Dear colleague,

Your loaded quartz grain needs one chemical potential of dissolved silica at its free sides and another at its loaded ends. A block with two strains shows this in closed form.

**The block**

Take a rectangular crystal with edges $X$, $Y$ and $H$, where $H$ lies along the $c$ axis. These edges refer to the hydrostatic state at temperature $T$ and pore pressure $p$, in which the molar volume is $V_0$ and the chemical potential is $\mu_0$. The pore fluid wets the sides. A compressive force $Q$, in excess of the pore pressure, acts on the ends through a sealed fluid film of zero volume. Stress is uniform, and surface energies are left out.

Let $e_1$ be the strain along both $X$ and $Y$, and $e_3$ the strain along $H$, each a change of length over reference length. There is no shear, so $C_{14}$ drops out. I define the model by

$$F_m+pV_m=\mu_0+V_0w,\qquad V_m=V_0(1+e_1)^2(1+e_3),$$

$$w=(C_{11}+C_{12})e_1^2+2C_{13}e_1e_3+\tfrac12C_{33}e_3^2 .$$

Here $F_m$ is the molar Helmholtz energy and $V_m$ the molar volume of the deformed solid. The block, the fluid it displaces and the load together have the potential

$$\Pi=XYH\left(\frac{\mu_0}{V_0}+w\right)+QH(1+e_3).$$

**Its solution**

Write $q=Q/(XY)$ for the excess load per reference area. Setting the derivatives of $\Pi$ with respect to both strains to zero gives

$$e_3=-\frac qE,\qquad e_1=\frac{C_{13}}{C_{11}+C_{12}}\frac qE,\qquad E=C_{33}-\frac{2C_{13}^2}{C_{11}+C_{12}} .$$

Then $w=q^2/(2E)$, and the relaxed potential is

$$\Pi=XYH\frac{\mu_0}{V_0}+QH-\frac{Q^2H}{2EXY}.$$

Now let the crystal grow at fixed $Q$. Growth on a side changes $X$ and adds $YH\,dX/V_0$ moles. Growth on an end changes $H$ and adds $XY\,dH/V_0$ moles. Equilibrium requires the fluid to supply each mole at the cost $d\Pi/dn$:

$$\mu_{\rm side}=\mu_0+\frac{V_0q^2}{2E},\qquad
\mu_{\rm end}=\mu_0+V_0\left(q-\frac{q^2}{2E}\right).$$

The side term is positive although the last term of $\Pi$ is negative: a wider block spreads the same force over more area.

**Comparison with Gibbs's condition**

For any uniformly stressed solid, let $dn$ moles join a face at fixed strain. The solid gains $F_m\,dn$, and the face sweeps out $V_m\,dn$ against the pressure $P$ of the fluid touching it. Equilibrium at that face therefore requires

$$\mu_{\rm fluid}=F_m+PV_m .$$

At the side $P=p$, which returns $\mu_{\rm side}$ at once. At the end, force balance on the deformed area gives $P=p+q/(1+e_1)^2$, so

$$\mu_{\rm end}-\mu_{\rm side}=(P-p)V_m=V_0q\left(1-\frac qE\right).$$

This is the difference found from $\Pi$, with no expansion in $q$. For $0<q<E$, moving silica from an end to a side lowers $\Pi$.

**Numbers for your grain**

The compiled lattice constants (Sutter 2016) are $a=$ 4.9137 Å and $c=$ 5.4047 Å. With an assumed count of 3 SiO₂ units per hexagonal cell, $V_0=$ 22.7 cm³/mol. The compiled stiffnesses (Xie 2023), used as the model's isothermal values at $p$, give $E=$ 103 GPa along $c$.

Take $T=$ 298 K, $p=$ 10 MPa and $q=$ 100 MPa. The film pressure is then 109.98 MPa.

| Face | $\mu-\mu_0$ (J/mol) |
|---|---|
| free side | 1.11 |
| loaded end | 2267.4 |

The shift at the end is 2050 times that at the side.

The shift $\mu-\mu_0$ at each face is plotted against the excess load $q$ on logarithmic axes, with $V_0$ and $E$ held at the values for your grain at $T=$ 298 K and $p=$ 10 MPa. The side's shift rises as $q^2$ and the end's almost in proportion to $q$, so their ratio shrinks as the load grows, but the end stays far above the side over the whole range.

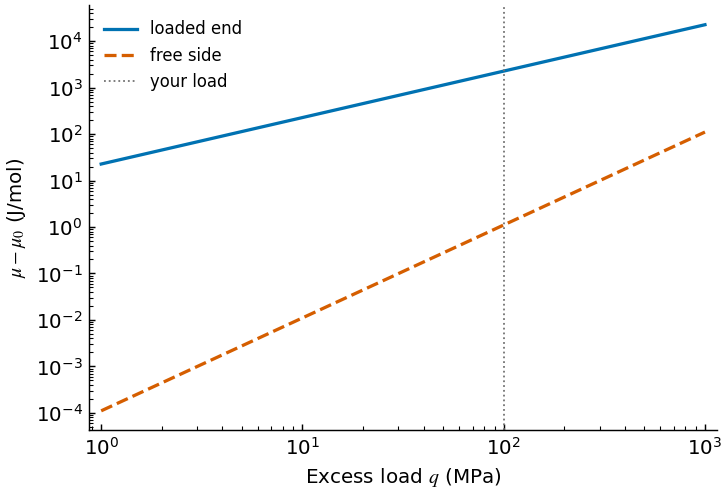

**What the free face tells you**

Let $\sigma=-q$ be the excess axial stress, positive in tension and referred to the undeformed area. The side result contains $\sigma^2$, so pulling the grain with grips raises $\mu_{\rm side}$ as much as pressing it does. At the same $T$ and $p$, the silica activity $a_s$ in equilibrium with the side, relative to its value $a_{s0}$ for the hydrostatic crystal, obeys

$$RT\ln\frac{a_s}{a_{s0}}=\frac{V_0\sigma^2}{2E}.$$

For your load the activity rises by 0.0447 percent.

If the side instead touches a pure melt of the solid at pressure $p$, let $T_m$ be the hydrostatic melting temperature and $L>0$ the molar latent heat. With a constant entropy difference $L/T_m$, the melt lies above the hydrostatic solid by $-L(T-T_m)/T_m$. Equating this to the side term gives

$$\frac{T-T_m}{T_m}=-\frac{V_0\sigma^2}{2EL},$$

with $V_0$ and $E$ taken at $T$. Either sign of stress lowers the melting temperature of the free face.